# Oxygen vacancies in HfO₂ set by a Ti exchange layer: limits and scaling

## The balance I start from

I take an exchange metal M in equilibrium with one oxide MO$_x$, both pure phases, and a memory oxide at the same temperature $T$ and the same oxygen chemical potential. For

$$\mathrm{M}+\tfrac{x}{2}\,\mathrm{O_2}\rightleftharpoons \mathrm{MO}_x$$

let $\Delta G_f$ be the standard Gibbs energy per mole of MO$_x$. Let $P=p_{\mathrm{O_2}}/p^\circ$, with $p^\circ=1$ bar and oxygen treated as an ideal gas. Equilibrium requires $\Delta G_f-(x/2)RT\ln P=0$, so

$$P=\exp\!\left(\frac{2\Delta G_f}{xRT}\right)=e^{-2\gamma},\qquad \gamma=\frac{g}{RT},\qquad g=-\frac{\Delta G_f}{x}.$$

Here $g$ is the strength of the metal per mole of oxygen atoms. Relative to half an O₂ molecule at standard pressure, the oxygen chemical potential is $\tfrac12RT\ln P=-g$.

In the memory oxide I write vacancy formation as

$$\mathrm{O_O}\rightleftharpoons \mathrm{V_O^{\bullet\bullet}}+2e'+\tfrac12\mathrm{O_2}.$$

The vacancies are doubly positive and dilute, and the electrons are nondegenerate. With $V=[\mathrm{V_O^{\bullet\bullet}}]$ and the electron density $n$ both counted per volume, mass action reads $K=Vn^2P^{1/2}$. Without other charges, neutrality gives $V=n/2$. Hence $V^3P^{1/2}=K/4$, and I get

$$\boxed{V_0=\left(\frac K4\right)^{1/3}\exp\!\left(-\frac{\Delta G_f}{3xRT}\right)=V_s\,e^{\gamma/3}},\qquad V_s=\left(\frac K4\right)^{1/3}.$$

$V_s$ is the density at standard oxygen pressure. The factor 1/3 in the exponent comes from the two electrons that accompany each vacancy.

## Dimensional analysis

$K$ has the dimension length$^{-9}$, so $K^{1/3}$ is a density. Dimensional analysis then gives $V_0=K^{1/3}f(\Delta G_f/RT,\,x)$. The exchange equilibrium merges the two arguments into $\gamma$, and mass action fixes $f=4^{-1/3}e^{\gamma/3}$.

Two further densities can enter. One is a density $A$ of fixed, singly negative acceptors, where a negative $A$ stands for singly positive donors. The other is the density $N$ of oxygen sites. Neutrality becomes $n=2(V-A/2)$. If vacancies sit independently on the sites, the activity of occupied sites is $1-V/N$, and

$$\frac{V}{1-V/N}\left(V-\frac A2\right)^2P^{1/2}=\frac K4.$$

I scale with $V_0$:

$$v=\frac{V}{V_0},\quad a=\frac{A}{2V_0},\quad s=\frac{V_0}{N}\quad\Rightarrow\quad v(v-a)^2=1-sv .$$

The physical root has $v>0$ and $v>a$, since $n=2V_0(v-a)$ must be positive. Metal, temperature and $K$ now act through $a$ and $s$ alone.

## Strength of the exchange metal

For $\gamma\ll1$ I expand the exponential:

$$V_0=V_s\left(1+\frac{\gamma}{3}+\frac{\gamma^2}{18}+\dots\right).$$

The crossover to exponential growth lies at $\gamma=3$, or $g=3RT$. Beyond it, each increase of $g$ by $3RT\ln 10$ multiplies $V_0$ by ten.

Growth ends when the sites run out. With $a=0$ the scaled equation is $v^3+sv=1$. Inserting a power series for small $s$, and iterating $v=(1-v^3)/s$ for large $s$, I find

$$v=1-\frac s3+\frac{s^3}{81}+\dots\quad(s\ll1),\qquad v=\frac1s-\frac1{s^4}+\dots\quad(s\gg1).$$

The $s^2$ term vanishes. The second form means $V=N(1-s^{-3}+\dots)$. Since $s^3\propto e^{\gamma}$, the remaining oxygen falls as $e^{-\gamma}$. The asymptotes $V_0$ and $N$ meet at $s=1$, that is at

$$g_s=3RT\ln\frac{N}{V_s}.$$

A second bound comes from the memory oxide itself. Let $g_h$ be minus the formation Gibbs energy of HfO₂ divided by two, hence per mole of oxygen atoms. HfO₂ is stable against pure Hf if the oxygen chemical potential exceeds $-g_h$, which means $g<g_h$. The vacancy density at this bound is

$$V_h=V_0\exp\!\left(\frac{g_h-g}{3RT}\right)$$

in the dilute law. If $g_h<g_s$, the metal reaches the decomposition bound before site saturation.

## Dopants

I set $s=0$ and keep $a$. The equation $v(v-a)^2=1$ has three regimes.

**Weak doping, $|a|\ll1$.** Writing it as $v^{3/2}-a\,v^{1/2}=1$ and matching powers of $a$,

$$v=1+\frac{2a}{3}+\frac{a^2}{9}+\dots$$

To first order, $V=V_0+A/3$ and $n=2V_0-A/3$. One third of the acceptor charge is balanced by lost electrons and two thirds by added vacancies.

**Many acceptors, $a\gg1$.** From $v-a=v^{-1/2}$ I iterate to

$$v=a+a^{-1/2}-\frac{1}{2a^2}+\dots$$

Thus $V\to A/2$, independent of the exchange metal. The metal still sets the electrons, $n\simeq(8V_0^3/A)^{1/2}$.

**Many donors, $a=-d$ with $d\gg1$.** Now $v=(v+d)^{-2}$ gives

$$v=\frac1{d^2}-\frac2{d^5}+\dots$$

With donor density $D=-A$, the leading term is $V=4V_0^3/D^2$.

The asymptotes cross at $|a|=1$, so at $|A|=2V_0$. The leading forms of $V$ have these logarithmic slopes:

| Regime | $V$ | $d\ln V/d\gamma$ at fixed $T$ |
|---|---|---|
| undoped, dilute | $V_0$ | 1/3 |
| acceptor-controlled | $A/2$ | 0 |
| donor-controlled | $4V_0^3/D^2$ | 1 |
| site-saturated | $N$ | 0 |

## Temperature

I write $K=K_0\exp(-H_V/RT)$ and $\Delta G_f=\Delta H_f-T\Delta S_f$, with $K_0$, $H_V$, $\Delta H_f$ and $\Delta S_f$ held constant. Then

$$V_0=V_\infty e^{-\theta/T},\quad V_\infty=\left(\frac{K_0}{4}\right)^{1/3}\exp\!\left(\frac{\Delta S_f}{3xR}\right),\quad \theta=\frac{E_a}{R},\quad E_a=\frac{H_V+\Delta H_f/x}{3}.$$

The activation energy is one third of the enthalpy for moving an oxygen atom from the memory oxide into the exchange oxide, electrons included. I take $E_a>0$ below. For $E_a<0$ the vacancy density would rise on cooling.

For $T\gg\theta$ this law gives $V_0=V_\infty(1-\theta/T+\dots)$. For $T\ll\theta$ it falls exponentially, and a change $\delta T$ with $|\delta T|\ll T$ and $\theta|\delta T|\ll T^2$ gives $\delta V_0/V_0\simeq\theta\,\delta T/T^2$. The crossover is at $T=\theta$.

With acceptors there is another crossover, where $V_0=A/2$:

$$T_A=\frac{\theta}{\ln(2V_\infty/A)},\qquad 0<A<2V_\infty.$$

On cooling through $T_A$ the film passes from $V\simeq V_0$ to $V\simeq A/2$. Well below it, $n\propto V_0^{3/2}$ has the activation energy $3E_a/2$.

## Film thickness

Local neutrality needs a length to compare with the film thickness $t$. For $A=0$ and $s\ll1$, let $u=q\phi/k_BT$ be the reduced potential measured from the neutral state, with $q$ the elementary charge. The densities are $V_0e^{-2u}$ and $2V_0e^{u}$, so mass action holds at every depth. For small $u$ the charge density is $-6qV_0u$, and Poisson's equation gives

$$u''=\frac{u}{L^2},\qquad L=\left(\frac{\varepsilon_r\varepsilon_0k_BT}{6q^2V_0}\right)^{1/2}.$$

If both faces have the same small potential $u_s$, then $u=u_s\cosh(z/L)/\cosh(t/2L)$ with $z$ measured from the midplane. Averaging to first order in $u_s$,

$$\frac{\langle V\rangle}{V_0}=1-2u_s\frac{\tanh y}{y},\qquad y=\frac{t}{2L}.$$

For a thick film this tends to $1-4u_sL/t$. For a thin film it tends to $1-2u_s[1-t^2/(12L^2)]$. The two leading forms of the shift meet at $t=2L$. At fixed $T$, $L\propto e^{-\gamma/6}$, so a stronger exchange metal moves this crossover to thinner films.

## Amount of exchange metal

I consider a closed stack with $A=0$, $s\ll1$, an initially stoichiometric film and an initially oxygen-free metal of thickness $t_M$ and atomic density $N_M$. I neglect space charge and oxygen stored as gas. Oxygen conservation makes $Vt$ equal to the oxygen taken up per area. The metal can take up at most $xN_Mt_M$, which defines

$$t_c=\frac{V_0t}{xN_M}.$$

For $t_M>t_c$ metal and oxide coexist, $V=V_0$, and the converted fraction of metal is $t_c/t_M$. For $t_M<t_c$ all metal is converted and $V=V_0\,t_M/t_c$. The change of regime is a kink. In the second regime $P$ is no longer pinned: mass action raises it to $e^{-2\gamma}(t_c/t_M)^6$.

## Numbers for a model HfO₂/Ti stack

I set the temperature to 700 K, the film thickness to 10 nm and the metal thickness to 5 nm. All material parameters in the next table are assumed, so the results belong to this model stack.

| Assumed parameter | Value |
|---|---|
| $x$ of the exchange oxide | 1 |
| $\Delta H_f$ | −540 kJ/mol |
| $\Delta S_f$ | −100 J/(mol K) |
| $H_V$ | 630 kJ/mol |
| $K_0$ | 10⁶⁸ cm$^{-9}$ |
| $g_h$ at the set temperature | 500 kJ/mol |
| $N$ | 5 × 10²² cm$^{-3}$ |
| $A$, where acceptors are included | 10¹⁸ cm$^{-3}$ |
| $N_M$ | 5 × 10²² cm$^{-3}$ |
| $\varepsilon_r$ | 20 |
| $u_s$ | 0.1 |

The exchange strength is $g=$ 470 kJ/mol, so $\gamma=$ 80.8 and $\log_{10}P=$ −70.1. The undoped, dilute law gives

$V_0=$ 3.06 × 10¹⁸ cm$^{-3}$ and $n=$ 6.13 × 10¹⁸ cm$^{-3}$.

| Crossover or scale | Value |
|---|---|
| Onset of exponential growth, $3RT$ | 17.5 kJ/mol |
| Step in $g$ per decade of $V_0$ | 40.2 kJ/mol |
| Site saturation, $g_s$ | 639 kJ/mol |
| Density at the decomposition bound, $V_h$ | 1.71 × 10¹⁹ cm$^{-3}$ |
| Doping crossover, $2V_0$ | 6.13 × 10¹⁸ cm$^{-3}$ |
| Activation energy, $E_a$ | 30 kJ/mol |
| Temperature scale, $\theta$ | 3610 K |
| Acceptor crossover, $T_A$ | 518 K |
| Thickness crossover, $2L$ | 3.81 nm |
| Least metal thickness, $t_c$ | 6.13 × 10⁻⁴ nm |

Here $g<g_h<g_s$, so decomposition precedes site saturation as the metal is made stronger. The film is thicker than $2L$, and the metal is thicker than $t_c$. I read $t_c$ as an equivalent mean thickness: the converted fraction of the metal is 1.23 × 10⁻⁴.

With the acceptors included, $a=$ 0.163 and $s=$ 6.13 × 10⁻⁵. The full scaled equation gives $v=$ 1.112, hence $V=$ 3.41 × 10¹⁸ cm$^{-3}$ and $n=$ 5.81 × 10¹⁸ cm$^{-3}$. The weak-doping series with the first site correction, $1+2a/3+a^2/9-s/3$, gives 1.112.

For the undoped film, the assumed face potential changes the mean vacancy density by the factor 0.925. The model stack therefore lies on the weak-doping side of $|a|=1$, the dilute side of $s=1$, the thick side of $t=2L$ and the metal-rich side of $t_M=t_c$.

The plot below shows $V$ from the full scaled equation against $g$ at 700 K, with $K$ and $N$ of the model stack, for an undoped film and for films with 10¹⁸ cm$^{-3}$ of acceptors or of donors. With a weak exchange metal, acceptors hold $V$ near $A/2$ and donors suppress it; the three curves draw together as $g$ approaches $g_h$ and level off at $N$ beyond $g_s$. To the right of $g_h$ they only continue the equation, because HfO₂ is no longer stable against pure Hf there.

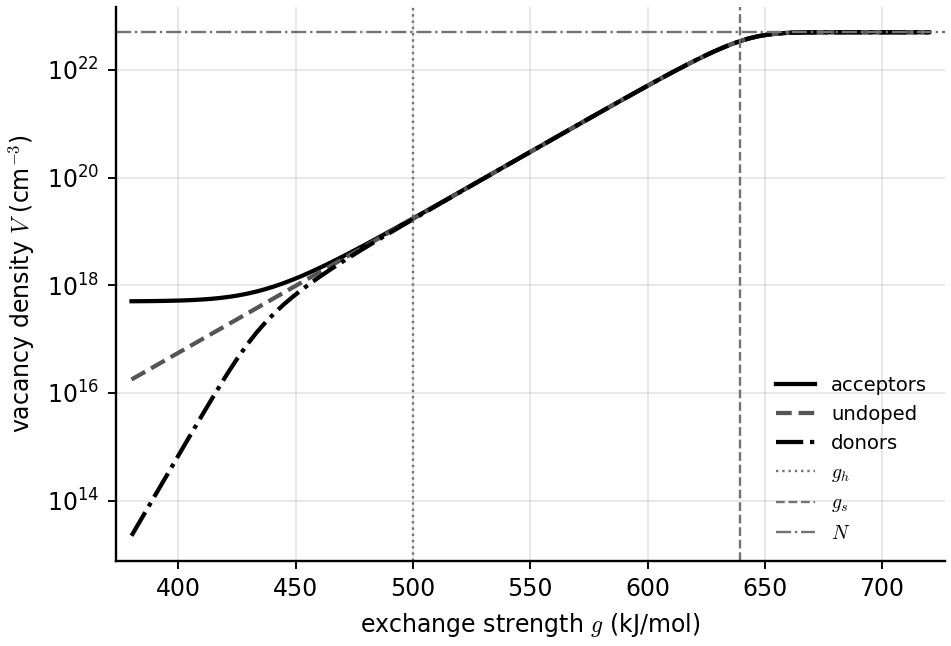

